# Classical and quantum free flight on one map

In a classical ideal gas, the self part $G_s(r,t)$ of the Van Hove function is a positive Gaussian of variance $t^2kT/m$. For a quantum ideal gas with Boltzmann statistics, recoil changes this variance to $t(t-i\hbar\beta)\,kT/m$, with $\beta=1/kT$. The function remains Gaussian, but its variance is complex. With time in units of $\hbar\beta$ and distance in units of $\hbar/\sqrt{mkT}$, one map serves every mass $m$ and temperature $T$.

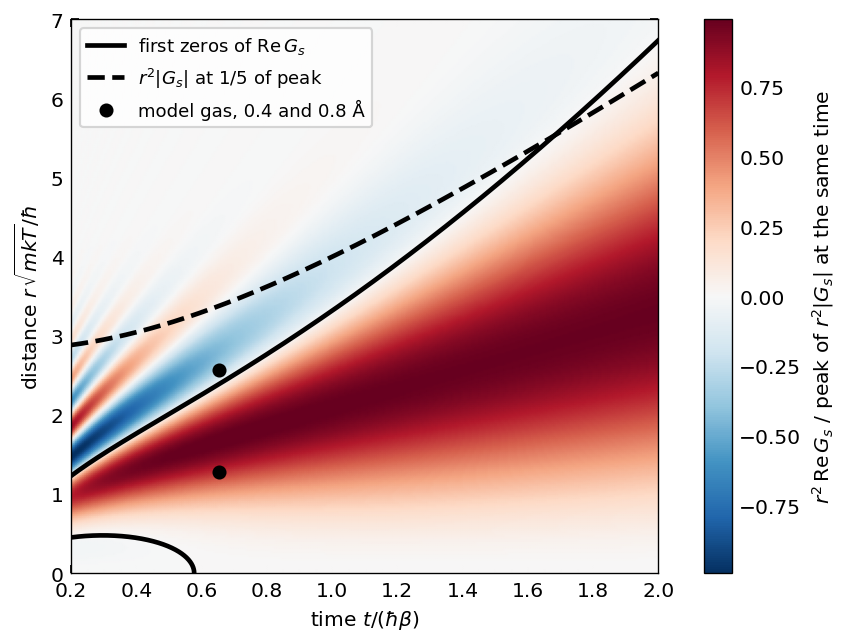

**What carries over.** The modulus $|G_s|$ keeps its Gaussian shape in $r$, with $t$ in the classical width replaced by $\sqrt{t^2+\hbar^2\beta^2}$. Classically, the dashed contour would be a straight line through the origin with slope 2.83, reaching 5.7 at the right edge. Compare the drawn contour there, then at the left edge: the excess width belongs to short times.

**What changes.** The phase varies with $r^2$, so $\mathrm{Re}\,G_s$ changes sign and cannot be a probability density. Where the upper solid line passes outside the dashed one, every negative region lies where $r^2|G_s|$ is below a fifth of its peak. The crossing thus marks when the negative regions have become faint: $1.68\,\hbar\beta$, whatever the mass. The imaginary part outlasts them. At the crossing it still about equals the real part at $r=0$, and at long times their ratio falls only as $\hbar\beta/t$.

**Using the scaling.** The dots belong to a model gas of 10 u at 50 K, observed at 0.1 ps. Make the atoms four times heavier, keeping temperature and time fixed. The horizontal coordinate stays put, while the distance unit halves, so 0.4 Å moves from the lower dot to the upper one. Compare the colours: the extra mass has changed the sign at that distance. It has shrunk the pattern in ångströms without making it more classical.

Now return to 10 u and double the temperature instead. At 0.1 ps, the 0.8 Å point moves from the upper dot to $(1.31,\,3.63)$. Its side of the upper solid line gives the new sign. Heating moves the gas along the time axis; changing the mass cannot.